Dear Clara,

Your gate stack, Al$_2$O$_3$/AlGaN/GaN stressed at $+4$ V, poses an inverse problem: given the threshold shift after many stress and recovery times, find how the traps are distributed over capture and emission times. The readings below are made for this exercise and rounded to whole millivolts. From them I infer the trap density and the two edges that bound it.

\textbf{Premises and data.} The traps are independent, first-order and empty before each stress. At the stress bias a trap fills with time constant $\tau_c$, and emission is left out. At the recovery bias it empties with time constant $\tau_e$, and capture is left out. The shift $\Delta V$ is linear in the occupancies and positive for trapped electrons. Rows of the table give the stress time $t_s$, columns the recovery time $t_r$, and entries $\Delta V$ in mV.

\begin{center}
\begin{tabular}{l|rrrr}
$t_s$ & 0.01 s & 1 s & 100 s & 10000 s\\ \hline
1 $\mu$s & 2 & 0 & 1 & 0\\
1 ms & 134 & 92 & 49 & 7\\
1 s & 363 & 246 & 130 & 21\\
1000 s & 591 & 400 & 212 & 35
\end{tabular}
\end{center}

Each reading carries an independent error with an assumed standard deviation $\sigma=1$ mV, rounding included.

\textbf{From shift to map.} Let $u=\ln\tau_c$ and $v=\ln\tau_e$, with times in seconds, and let $g(u,v)\,du\,dv$ be the shift due to the filled traps in $du\,dv$. Then
\begin{equation}
\Delta V(t_s,t_r)=\iint g(u,v)\left[1-e^{-t_s/\tau_c}\right]e^{-t_r/\tau_e}\,du\,dv .
\end{equation}
If both exponential factors are replaced by steps, the traps that count have $\tau_c<t_s$ and $\tau_e>t_r$. Raising $\ln t_r$ removes traps, which gives the minus sign in
\begin{equation}
g(\ln t_s,\ln t_r)\simeq-\frac{\partial^2\Delta V}{\partial\ln t_s\,\partial\ln t_r}.
\end{equation}
Without that replacement, differentiation under the integral gives
\begin{equation}
-\frac{\partial^2\Delta V}{\partial\ln t_s\,\partial\ln t_r}=\iint g(u,v)\,k(\ln t_s-u)\,k(\ln t_r-v)\,du\,dv,\qquad k(z)=e^{z-e^z}.
\end{equation}
The kernel $k$ has unit area, its maximum at $z=0$, and a full width at half maximum of 1.06 decades. The derivative is therefore $g$ blurred by this width along each axis, and a constant $g$ comes back unchanged.

Four neighbouring readings give the average of the blurred map over one cell: take the negative mixed difference and divide by the cell's area in logarithmic units. In mV, with rows for successive stress intervals and columns for successive recovery intervals, the cells are

\begin{center}
\begin{tabular}{rrr}
1.26 & 1.38 & 1.29\\
2.36 & 2.29 & 2.11\\
2.33 & 2.26 & 2.14
\end{tabular}
\end{center}

Four independent errors enter each cell with weights $\pm1$, so its standard error is $2\sigma$ over the area, or 0.063 mV. The four cells at lower left form a plateau. The top row lies below all of them by more than ten standard errors, which points to an edge at short capture times.

\textbf{A model with three unknowns.} Let $g=g_0$ for $\tau_c>\tau_a$ and $\tau_e<\tau_d$, and zero elsewhere. The integral then factorises:
\begin{equation}
\Delta V=g_0\,A(t_s)\,B(t_r),\quad
A=\gamma+\ln\frac{t_s}{\tau_a}+E_1\!\left(\frac{t_s}{\tau_a}\right),\quad
B=E_1\!\left(\frac{t_r}{\tau_d}\right),
\end{equation}
where $E_1(y)=\int_y^\infty e^{-q}q^{-1}dq$ and $\gamma$ is Euler's constant. Since $E_1(x)<e^{-x}/x$ and $0<E_1(y)+\gamma+\ln y<y$ for positive arguments, the limits $t_s\gg\tau_a$ and $t_r\ll\tau_d$ give
\begin{equation}
A\simeq\ln(t_s/\tau_a)+\gamma,\qquad B\simeq\ln(\tau_d/t_r)-\gamma .
\end{equation}

Take the plateau's corners, with stress times $s_1=1$ ms and $s_2=1000$ s, and recovery times $r_1=0.01$ s and $r_2=100$ s. Write $V_{ij}=\Delta V(s_i,r_j)$, $L_c=\ln(s_2/s_1)$, $L_e=\ln(r_2/r_1)$, and form
\begin{equation}
\begin{aligned}
T&=V_{11}+V_{12}+V_{21}+V_{22}, & P&=V_{21}+V_{22}-V_{11}-V_{12},\\
Q&=V_{11}+V_{21}-V_{12}-V_{22}, & D&=V_{21}-V_{22}-V_{11}+V_{12}.
\end{aligned}
\end{equation}
With $A_i=A(s_i)$ and $B_j=B(r_j)$, the model gives $A_2-A_1=L_c$ and $B_1-B_2=L_e$. Hence $P=g_0L_c(B_1+B_2)$, $Q=g_0L_e(A_1+A_2)$, $D=g_0L_cL_e$ and $T=g_0(A_1+A_2)(B_1+B_2)$. It follows that
\begin{equation}
g_0=\frac{PQ}{T\,L_cL_e},\quad
A_1=\frac{L_c}{2}\left(\frac TP-1\right),\quad
B_2=\frac{L_e}{2}\left(\frac TQ-1\right),
\end{equation}
\begin{equation}
\ln\tau_a=\ln s_1+\gamma-A_1,\qquad \ln\tau_d=\ln r_2+\gamma+B_2 .
\end{equation}
There are four readings for three unknowns, so one condition remains as a test: $D=PQ/T$.

\textbf{How the errors carry through.} The weights in $T$, $P$, $Q$ and $D$ are $\pm1$ and mutually orthogonal. The four combinations therefore have uncorrelated errors, each of variance $4\sigma^2$. To first order,
\begin{equation}
\frac{\sigma_{g_0}}{g_0}=2\sigma\sqrt{\frac1{P^2}+\frac1{Q^2}+\frac1{T^2}},\quad
\sigma_{\ln\tau_a}=\frac{L_c\,\sigma\sqrt{T^2+P^2}}{P^2},\quad
\sigma_{\ln\tau_d}=\frac{L_e\,\sigma\sqrt{T^2+Q^2}}{Q^2}.
\end{equation}
The test quantity $D-PQ/T$ has standard error $2\sigma\sqrt{(1+P^2/T^2)(1+Q^2/T^2)}$.

A common offset $\delta$ in all readings acts differently. It changes $T$ by $4\delta$ and leaves $P$, $Q$, $D$ and every map cell as they were. To first order it moves $\ln\tau_a$ by $-2L_c\delta/P$, $\ln\tau_d$ by $+2L_e\delta/Q$, and $g_0$ by the fraction $-4\delta/T$.

\textbf{Result.} The corners give $T=986$ mV, $P=620$ mV, $Q=464$ mV and $D=294$ mV. The test quantity is 2.2 mV, with standard error 2.6 mV, so the factorised form passes. The inferred parameters are

\begin{center}
\begin{tabular}{lll}
quantity & value & standard error\\ \hline
$g_0$ & 2.29 mV & 0.013 mV\\
$\tau_a$ & 30.2 $\mu$s & 0.042 in $\ln\tau_a$\\
$\tau_d$ & 31.7 ks & 0.047 in $\ln\tau_d$
\end{tabular}
\end{center}

Here $g_0$ is the shift per unit of $\ln\tau_c$ and per unit of $\ln\tau_e$. An offset of $\delta=\sigma$ would move $\ln\tau_a$ by 0.045 downwards and $\ln\tau_d$ by 0.040 upwards.

The logarithmic form of $B$ can be checked at once. Solving $B_1/B_2=(T+Q)/(T-Q)$ with the full $E_1$ changes $\ln\tau_d$ by 0.0050, which is below its standard error.

The twelve readings outside the corners test the model. With the full functions $A$ and $B$, the largest difference between reading and prediction is 1.5 mV, below $2\sigma$. These twelve include the shortest stress and the longest recovery, where the logarithmic forms no longer apply.

The shift stays near zero for stresses much shorter than $\tau_a=30.2$ $\mu$s, then rises linearly in $\ln t_s$, less steeply the longer the recovery, and the readings follow the model on both sides of this bend. The curves show $g_0A(t_s)B(t_r)$ with the full functions at recovery times of 0.01, 1, 100 and 10000 s, with $g_0$, $\tau_a$ and $\tau_d$ held at their inferred values.

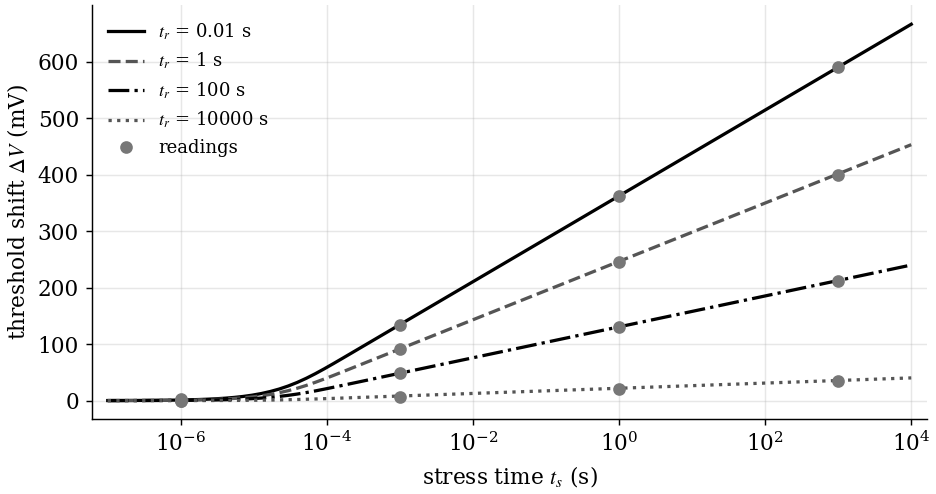

The step picture would have dropped $\gamma$ from both edge formulas and multiplied both $\tau_a$ and $\tau_d$ by $e^{-\gamma}=0.561$. In either logarithm that displacement exceeds ten standard errors. The plateau height can thus be read from the mixed difference directly, while the edges need the exponential kinetics.

Yours,\\
Martin